\section*{Variance inflation from correlation of two fitted parameters}

\subsection*{Statement}

A spectrum is fitted for the critical dimension (CD) $w$ and the sidewall angle $\theta$ of a grating. With the signal $R$ linearised about a reference profile, the readings at wavelengths $\lambda_i$ deviate from the reference spectrum by
\begin{equation}
y_i=a_i\,\delta w+b_i\,\delta\theta+\varepsilon_i,\qquad
a_i=\frac{\partial R_i}{\partial w},\quad b_i=\frac{\partial R_i}{\partial\theta}.
\end{equation}
The sensitivity vectors $a$ and $b$ are linearly independent. The errors $\varepsilon_i$ are uncorrelated, with zero mean and known standard deviations $s_i>0$. Define
\begin{equation}\label{eq:inner}
\langle a,b\rangle=\sum_i\frac{a_ib_i}{s_i^2},\qquad
\|a\|^2=\langle a,a\rangle,\qquad
c=\frac{\langle a,b\rangle}{\|a\|\,\|b\|}.
\end{equation}
For the fit that minimises $\chi^2=\|y-a\,\delta w-b\,\delta\theta\|^2$,
\begin{equation}\label{eq:result}
\sigma_{\mathrm{fix}}=\frac{1}{\|a\|},\qquad
\sigma_w=\frac{\sigma_{\mathrm{fix}}}{\sqrt{1-c^2}},\qquad
\rho=-c.
\end{equation}
Here $\sigma_{\mathrm{fix}}$ is the standard deviation of the fitted CD with $\theta$ held at its true value, $\sigma_w$ is that with $\theta$ floated, and $\rho$ is the correlation coefficient of the two estimates.

\subsection*{Model grating}

Symmetric trapezoidal resist lines stand on a perfect mirror. The assumed parameters are pitch $P$ = 2000 nm, height $H$ = 100 nm, mid-height width $w$ = 500 nm, wall angle $\theta$ = 80 degrees from the mirror plane, and constant index $n$ = 1.6. Assume a scalar thin-mask model at normal incidence: resist of local thickness $h(x)$ adds the phase $4\pi(n-1)h(x)/\lambda$, and $R=|r|^2$, where $r$ is the period average of the phase factor.

Put $u=2\pi(n-1)H/\lambda$, $f=w/P$ and $\beta=(H/P)\cot\theta$. The gap, the top and the two walls contribute in turn
\begin{equation}
r=(1-f-\beta)+(f-\beta)e^{2iu}+2\beta e^{iu}\frac{\sin u}{u}.
\end{equation}
With $g=(\sin u)/u-\cos u$ and $A=\cos u+2\beta g$, this gives
\begin{equation}
R=A^2+(1-2f)^2\sin^2u,\qquad
a=-\frac{4(1-2f)\sin^2u}{P},\qquad
b=-\frac{4AgH}{P\sin^2\theta}.
\end{equation}
Twelve channels run from $\lambda_1$ = 250 nm to $\lambda_{12}$ = 800 nm in steps of 50 nm. The assumed noise is $s_i=s_0(\lambda_{12}/\lambda_i)^2$ with $s_0$ = 0.0001. All numbers below belong to this model.

\subsection*{A wrong attempt}

The following argument is wrong. With the angle fixed, the weighted fit gives $\sigma_{\mathrm{fix}}$ = 0.163 nm. Floating the angle absorbs the part of $a$ parallel to $b$, so the useful length of $a$ shrinks by the sine of the angle between them. Take the cosine of that angle as
\begin{equation}\label{eq:fault}
c_0=\frac{\sum_i a_ib_i}{\sqrt{\sum_i a_i^2\,\sum_i b_i^2}}\qquad\text{(wrong)}.
\end{equation}
Then $c_0$ = 0.891, and the claimed CD uncertainty is $\sigma_0=\sigma_{\mathrm{fix}}/\sqrt{1-c_0^2}$ = 0.359 nm.

\subsection*{The symptom}

Record the first channel in other units, multiplying its reading by 0.1. This multiplies $y_1$, $a_1$, $b_1$ and $s_1$ alike, so $\chi^2$, the estimates and their scatter are unchanged. Yet $c_0$ becomes 0.973, and $\sigma_0$ moves from 0.359 nm to 0.706 nm. A quantity that depends on this choice of units cannot be the standard deviation of the fit.

Only the curve of the claimed $\sigma_0$ bends when the CD uncertainties are plotted against the factor multiplying the first channel, with the grating and the other channels unchanged: it falls to a minimum and then climbs past $\sigma_w$ as that channel comes to dominate the unweighted sums. The true standard deviations stay at $\sigma_w$ = 0.866 nm and $\sigma_{\mathrm{fix}}$ = 0.163 nm. The attempt, which gives 0.359 nm in the original units, can thus be made to understate or overstate the uncertainty by a choice of units alone.

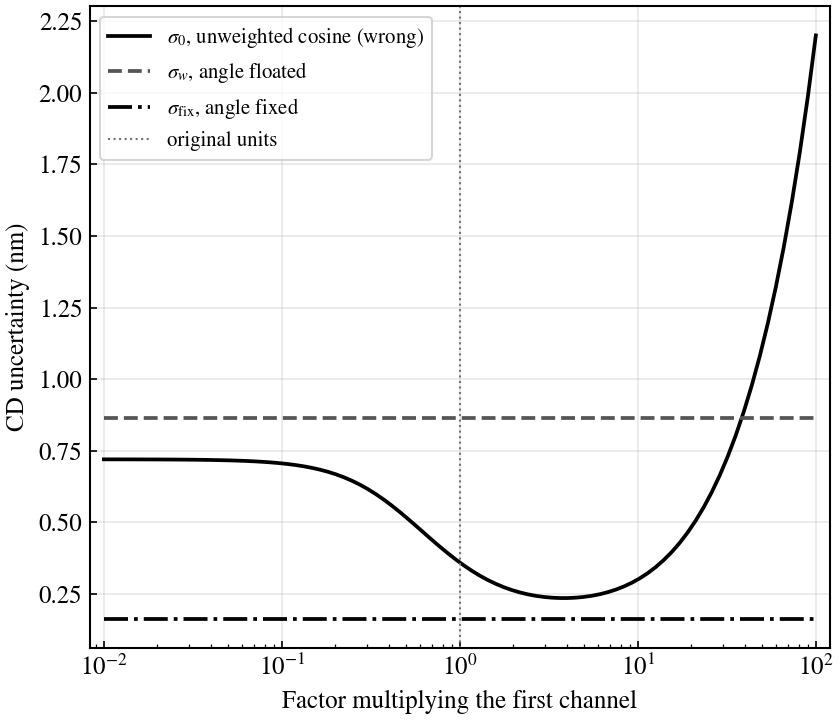

\subsection*{The faulty line}

Equation~\eqref{eq:fault} omits the weights $1/s_i^2$. The fit projects with the inner product that defines $\chi^2$, but the attempt takes the length of $a$ from that inner product and the angle from another. If all $s_i$ are equal, the weights cancel and $c_0=c$; uncorrelated errors alone do not ensure this.

\subsection*{Mended derivation}

Setting the derivatives of $\chi^2$ to zero gives
\begin{equation}
M\begin{pmatrix}\delta\hat w\\ \delta\hat\theta\end{pmatrix}
=\begin{pmatrix}\langle a,y\rangle\\ \langle b,y\rangle\end{pmatrix},\qquad
M=\begin{pmatrix}\|a\|^2&\langle a,b\rangle\\ \langle a,b\rangle&\|b\|^2\end{pmatrix}.
\end{equation}
Because $\operatorname{Cov}(y_i,y_j)=s_i^2\delta_{ij}$,
\begin{equation}
\operatorname{Cov}\bigl(\langle a,y\rangle,\langle b,y\rangle\bigr)
=\sum_i\frac{a_ib_i}{s_i^4}\,s_i^2=\langle a,b\rangle,
\end{equation}
and likewise for the two variances. The right-hand side of the normal equations therefore has covariance $M$, and the estimates have covariance $M^{-1}MM^{-1}=M^{-1}$. Since $\det M=\|a\|^2\|b\|^2(1-c^2)$,
\begin{equation}\label{eq:cov}
M^{-1}=\frac{1}{1-c^2}
\begin{pmatrix}
\dfrac{1}{\|a\|^2}&\dfrac{-c}{\|a\|\,\|b\|}\\[2ex]
\dfrac{-c}{\|a\|\,\|b\|}&\dfrac{1}{\|b\|^2}
\end{pmatrix}.
\end{equation}
With $\theta$ fixed, the single normal equation gives the variance $1/\|a\|^2$. The first diagonal entry of \eqref{eq:cov} is this variance multiplied by $1/(1-c^2)$, and the off-diagonal entry divided by the two standard deviations is $-c$. This proves \eqref{eq:result}. The second diagonal entry gives $\sigma_\theta=1/(\|b\|\sqrt{1-c^2})$, with the same inflation factor.

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lcc}
\hline
 & Wrong, from \eqref{eq:fault} & Correct, from \eqref{eq:inner}\\
\hline
Correlation $\rho$ & −0.891 & −0.982\\
Inflation of the standard deviation & 2.20 & 5.31\\
CD uncertainty (nm) & 0.359 & 0.866\\
Angle uncertainty (degrees) & 0.355 & 0.855\\
\hline
\end{tabular}
\end{center}

The attempt understates both uncertainties by the factor
\begin{equation}
\frac{\sigma_w}{\sigma_0}=\sqrt{\frac{1-c_0^2}{1-c^2}},
\end{equation}
which is 2.41 here. The first channel helps to separate the parameters, since its ratio $b_i/a_i$ is 0.14 times that of the last, but it is also the noisiest. It supplies 25\% of the unweighted sum $\sum_i a_i^2$ and 2.5\% of $\|a\|^2$, so the unweighted cosine overrates it.

Dropping the weights from the fit as well does not rescue the attempt. That fit gives $\delta\hat w=\sum_i p_iy_i/\sum_i p_i^2$, with $p=a-b\sum_j a_jb_j/\sum_j b_j^2$. Its standard deviation is $(\sum_i p_i^2s_i^2)^{1/2}/\sum_i p_i^2$ = 1.06 nm, larger than both the claimed 0.359 nm and the 0.866 nm of the weighted fit.